# Self-limiting facet width at the bottom of a V-groove: limits and scaling

## 1. The balance

I treat a groove of uniform cross-section: a flat bottom facet of width $l$ between two flat sidewalls inclined at $\theta$ to it, with $0<\theta<\pi/2$. Growth rates are counted along each facet normal. The vapour alone gives $r_b$ on the bottom and $r_s$ on the sidewalls, and surface diffusion adds $v$ to the bottom.

In a time $dt$ the rising bottom meets each sidewall further out by $(r_b+v)\cot\theta\,dt$, while each sidewall moves inward by $r_s\,dt/\sin\theta$. Both edges together give

$$\frac{dl}{dt}=a\,(v-R),\qquad a=2\cot\theta,\qquad R=\frac{r_s}{\cos\theta}-r_b .$$

So $R$ compares vertical rates: $S=r_s/\cos\theta$ is the rate at which a sidewall rises along a vertical line. Equal normal rates $r_s=r_b=r$ still leave $R=r(1/\cos\theta-1)>0$.

**Capillary term.** Let $\gamma_b,\gamma_s$ be the surface energies per area and $\Omega$ the crystal volume per III-V pair. Raising the bottom by $dh$ lengthens it by $2\cot\theta\,dh$ and shortens each sidewall by $dh/\sin\theta$. The added cross-section is $l\,dh$, so the mean chemical potential of the bottom, per pair, is

$$\bar\mu=-\frac{G}{l},\qquad G=\frac{2\Omega(\gamma_s-\gamma_b\cos\theta)}{\sin\theta}.$$

I assume $G>0$. I also take the sidewalls to be much longer than $l$, with transport on them fast enough to hold both facet edges at $\mu=0$. On the bottom, the adatoms that limit growth have diffusivity $D$ and areal density $n_s$, both uniform. Their current is $j=-(Dn_s/k_BT)\,d\mu/dx$, and the added growth is $v=-\Omega\,dj/dx$. A facet that stays flat needs uniform $v$, hence

$$\mu(x)=\frac{k_BT\,v}{2\Omega Dn_s}\left(x^2-\frac{l^2}{4}\right),\qquad \bar\mu=-\frac{k_BT\,v\,l^2}{12\,\Omega Dn_s}.$$

Equating the two means gives

$$v=\frac{K}{l^3},\qquad K=\frac{12\,\Omega Dn_s\,G}{k_BT}.$$

The three powers of $l$ have separate origins: one from the potential $G/l$, two from diffusion across the facet. The material comes from two sidewalls of length $L$ and lowers their rate by $vl/(2L)$. This is a fraction $l/(2L)$ of $v$, and I drop it in the limit $l/L\to0$.

The equation for the rest of these notes is

$$\boxed{\frac{dl}{dt}=a\left(\frac{K}{l^3}-R\right)}$$

with $K$ and $R$ constant within one layer.

## 2. Dimensional analysis

$K$ has dimension length$^4$/time, $R$ length/time, and $a$ is a pure number. For $R>0$ the one length that $K$ and $R$ form as a product of powers is

$$l_*=\left(\frac{K}{R}\right)^{1/3}.$$

With $\lambda=l/l_*$ and $\tau=aRt/l_*$ the problem becomes

$$\frac{d\lambda}{d\tau}=\lambda^{-3}-1 ,$$

so the starting ratio $\lambda_0=l_0/l_*$ is the one parameter left. The right side is positive for $\lambda<1$ and negative for $\lambda>1$, so every positive starting width moves towards $l_*$.

Setting $\lambda=1+u$ gives $du/d\tau=-3u$ to first order. Small deviations therefore decay at the rate

$$\frac1{t_r}=\frac{3aR}{l_*},\qquad t_r=\frac{K^{1/3}}{3a\,R^{4/3}} .$$

At fixed $K$ and $\theta$, scaling both vapour rates by a factor $f$ scales $l_*$ by $f^{-1/3}$ and $t_r$ by $f^{-4/3}$. The sidewall rise during $t_r$ is $H=St_r$, which scales as $f^{-1/3}$.

Separating variables gives $\tau=F(\lambda)-F(\lambda_0)$, with

$$F(\lambda)=-\lambda+\frac16\ln\frac{1+\lambda+\lambda^2}{(1-\lambda)^2}+\frac1{\sqrt3}\arctan\frac{2\lambda+1}{\sqrt3}.$$

This holds on either side of $\lambda=1$, as long as $\lambda_0$ and $\lambda$ lie on the same side.

## 3. Starting width and time

**Short times (small $at$).** Let $V=K/l_0^3-R$. Differentiating the boxed equation once more gives

$$l=l_0+aVt-\frac{3K}{2l_0^4}\,a^2V\,t^2+\dots$$

The last two terms have equal size at $t=2l_0^4/(3aK)$. Since $a$ enters through the product $at$ alone, small $a$ and small $t$ are the same limit at fixed $K$ and $R$.

**Narrow facet, $\lambda\ll1$ (large $K$ or small $R$).** I expand $d\tau=(\lambda^3+\lambda^6+\dots)\,d\lambda$ and integrate. With $l_c=(l_0^4+4aKt)^{1/4}$,

$$l\simeq l_c-\frac{R}{K}\,\frac{l_c^7-l_0^7}{7\,l_c^3}.$$

For $l_0=0$ this is $l\simeq(4aKt)^{1/4}-\tfrac47aRt$. The sidewalls would remove $aRt$ from a facet with no capillary supply. Here the loss is $\tfrac47$ of that, because a narrowed facet gains more from capillarity.

**Wide facet, $\lambda\gg1$ (small $K$ or large $R$).** Now $-d\tau=(1+\lambda^{-3}+\dots)\,d\lambda$, and

$$l\simeq l_0-aRt+\frac{K}{2R}\left[\frac1{(l_0-aRt)^2}-\frac1{l_0^2}\right].$$

The facet closes linearly. This regime ends near $t=(l_0-l_*)/(aR)$, where the linear law reaches $l_*$.

**Near the fixed width.** To second order $du/d\tau=-3u+6u^2$, so

$$u=u_0e^{-3\tau}+2u_0^2\left(e^{-3\tau}-e^{-6\tau}\right).$$

The late amplitude is $u_0(1+2u_0)$. To this order, a facet that starts too wide keeps a larger late deviation than one that starts too narrow by the same amount.

**From zero width to the late tail.** Expanding $F$ about $\lambda=1$ and subtracting $F(0)$ gives

$$1-\lambda\simeq A_0e^{-3\tau},\qquad A_0=\sqrt3\,\exp\!\left(\frac{\pi}{2\sqrt3}-3\right),$$

with $A_0$ = 0.214. The early law $(4\tau)^{1/4}$ reaches 1 at $\tau=\tfrac14$, so I place the crossover at

$$t_\times=\frac{l_*}{4aR}=\frac34\,t_r .$$

At that moment the full solution from zero width stands at $\lambda$ = 0.870.

## 4. Crossovers in $K$ and $R$ at a fixed growth time

For a layer of duration $t$ that starts narrow, the condition $t=t_\times$ can be solved for either parameter:

$$R_\times=\frac{K^{1/4}}{(4at)^{3/4}},\qquad K_\times=R\,(4aRt)^3 .$$

| Regime | Width at the end of the layer | What it depends on |
|---|---|---|
| $R\ll R_\times$, or $K\gg K_\times$ | $(4aKt)^{1/4}$ | $K$ and time |
| $R\gg R_\times$, or $K\ll K_\times$ | $(K/R)^{1/3}$ | $K$ and $R$ |

The exponent of $K$ changes from $\tfrac14$ to $\tfrac13$ across the crossover.

$R/R_\times$ is varied in the plot at fixed $K$, $a$ and $t$, for a layer that starts from zero width; the final width is given in units of $(4aKt)^{1/4}$. The full solution leaves the capillary law as $R$ grows and joins the stationary width from below. At $R=R_\times$ the two limiting laws cross, and the full solution stands at 0.870 of their common value.

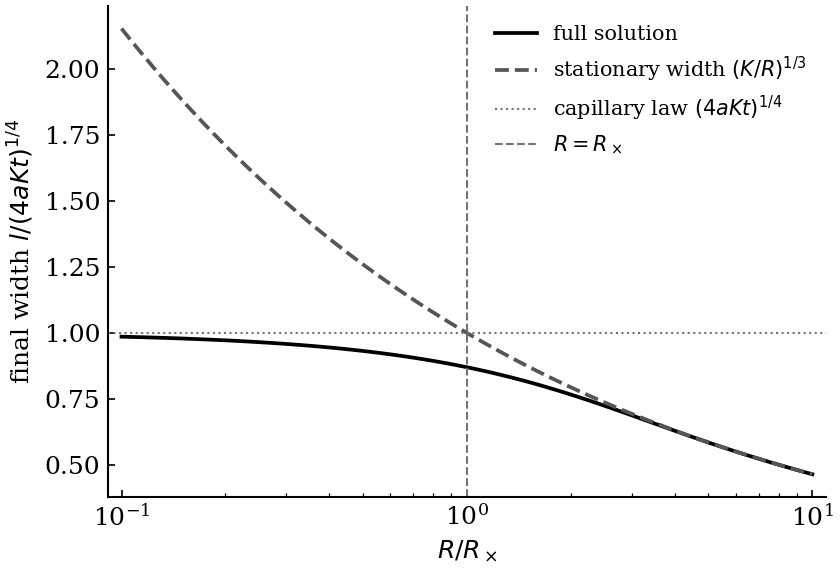

**Ratio of vapour rates.** Put $\rho=r_b/S$, so that $R=S(1-\rho)$. Then

$$l_*=\left(\frac KS\right)^{1/3}(1-\rho)^{-1/3},\qquad H=\frac{l_*}{3a(1-\rho)} .$$

For small $\rho$ the width is $(K/S)^{1/3}(1+\rho/3)$. As $\rho\to1$ at fixed $K$, $S$ and $a$, the width diverges as $(1-\rho)^{-1/3}$ and the sidewall rise needed to settle diverges as $(1-\rho)^{-4/3}$. A wide target facet obtained this way costs a much faster growing thickness.

At $\rho=1$ the facet widens as $(l_0^4+4aKt)^{1/4}$ and never stops. For $\rho>1$, $R$ is negative and there is no stationary width. With $l_-=(K/|R|)^{1/3}$, $\lambda=l/l_-$ and $\tau=a|R|t/l_-$, a facet starting from zero follows at late times

$$\lambda\simeq\tau+\frac{2\pi}{3\sqrt3}.$$

The constant is the integral of $1/(1+\lambda^3)$ from zero to infinity. It records the head start from capillarity. The two driving terms are equal at $l=l_-$.

## 5. Sidewall angle and temperature

For equal vapour rates $r$ and equal surface energies $\gamma$ the angular factors combine. $G$ contains $(1-\cos\theta)/\sin\theta$ and $R$ contains $(1-\cos\theta)/\cos\theta$, so

$$l_*^3=\frac{K_0}{r}\cot\theta,\qquad K_0=\frac{24\,\Omega^2Dn_s\gamma}{k_BT}.$$

- Shallow groove: $l_*\simeq(K_0/r\theta)^{1/3}(1-\theta^2/9)$.
- Steep groove, $\varphi=\pi/2-\theta$ small: $l_*\simeq(K_0\varphi/r)^{1/3}(1+\varphi^2/9)$.

The leading laws would meet where $\theta(\pi/2-\theta)=1$. The left side is at most $\pi^2/16<1$, so they do not meet. I take $\theta=\pi/4$ as the divide, where $l_*^3=K_0/r$.

For temperature, I set $Dn_s\propto e^{-E/k_BT}$ and hold $R$ and $G$ fixed. Then

$$\frac{d\ln l_*}{dT}=\frac{1}{3T}\left(\frac{E}{k_BT}-1\right).$$

The width rises with temperature for $k_BT<E$. For $k_BT\ll E$ the slope is $E/(3k_BT^2)$, and the $-1$ is its leading correction.

## 6. An alloy offset on the bottom facet

In an InGaAs layer, composition or strain may give the bottom facet an energy offset. I represent it by one width-independent lowering $\Delta$, so $\bar\mu=-G/l-\Delta$. The diffusion step of section 1 is unchanged and gives

$$v=\frac K{l^3}+\frac{K\Delta}{G\,l^2} .$$

With $\beta=l_*\Delta/G$, where $l_*$ still means $(K/R)^{1/3}$, the stationary width obeys

$$\lambda^3-\beta\lambda-1=0 .$$

The coefficients change sign once for either sign of $\beta$, so there is one positive root.

| Offset | Stationary $\lambda$ |
|---|---|
| small $\beta$ | $1+\beta/3$ |
| large positive $\beta$ | $\sqrt\beta+1/(2\beta)$ |
| large negative $\beta=-b$ | $1/b-1/b^4$ |

The crossover is at $\beta=\pm1$, that is, at an offset of size $G/l_*$. Linearising and using the cubic, I find the decay rate at the shifted width $l_1=\lambda l_*$:

$$\frac1{t_1}=\frac{aR}{l_1}\left(2+\lambda^{-3}\right).$$

The coefficient is 3 without an offset and tends to 2 for a large positive one, where the $1/l^2$ supply dominates. It stays positive for either sign, so the stationary width remains stable.

## 7. Numbers for an InGaAs wire in a GaAs V-groove

These values describe a model groove. It has an (001) bottom and {111} sidewalls, so $\cos\theta=1/\sqrt3$, $\theta$ = 54.7° and $a=\sqrt2$. The temperature is 900 K and the vapour alone grows every facet at 0.2 nm/s along its normal.

Assumed for both layers are $\Omega$ = 0.045 nm³ and an equal surface energy of 5 eV/nm² on all facets. The product $Dn_s$ is assumed to be 100 s⁻¹ for the GaAs layers and 600 s⁻¹ for the InGaAs layer. Everything below rests on these assumptions.

The shared quantities are $R$ = 0.146 nm/s and $G$ = 0.233 eV nm.

| Quantity | GaAs layer | InGaAs layer |
|---|---|---|
| $K$ (nm⁴/s) | 162 | 973 |
| $l_*$ (nm) | 10.3 | 18.8 |
| $t_r$ (s) | 16.7 | 30.3 |
| $H$ (nm) | 5.77 | 10.5 |

**The wire.** I let the GaAs buffer reach its own $l_*$ and then switch abruptly to InGaAs for 10 s. The wire layer starts at $\lambda_0$ = 0.550, below its stationary width, so the facet widens while the wire forms. The implicit solution gives a final width of 14.8 nm. The narrow-facet formula of section 3, with its leading correction, gives 14.7 nm.

The thickness at the centre follows from the same balance. The bottom rises at $r_b+K/l^3$, and $K/l^3=R+(dl/dt)/a$, so

$$h=St+\frac{l-l_0}{a}.$$

Here $h$ = 6.58 nm. The first term is the vertical rise of the sidewalls and the second is the extra thickness that accompanies widening.

For this duration, $R_\times$ = 0.271 nm/s and $K_\times$ = 83.2 nm⁴/s. The model has $R<R_\times$ and $K>K_\times$, so by the narrow-start criterion the wire lies on the capillary side of the crossover. Its width is still set partly by the growth time.

**The GaAs cap.** On switching back, the facet is wider than the GaAs value and narrows. It comes within one tenth of $l_*$ after 35.9 s, during which the centre of the groove rises by 10.0 nm. That is the spacer needed, at this tolerance, before a second wire can start from nearly the same width.

**The offset.** With an assumed $\Delta$ = 2 meV in the InGaAs layer, $\beta$ = 0.161. The stationary width moves from 18.8 nm to 19.8 nm, and the decay coefficient from 3 to 2.85. The crossover $\beta=1$ needs an offset of 12.4 meV.

**Temperature.** For an assumed $E$ = 1.5 eV in the InGaAs layer, $d\ln l_*/dT$ = 0.00679 K⁻¹ at 900 K. The model width therefore rises with temperature at fixed $R$.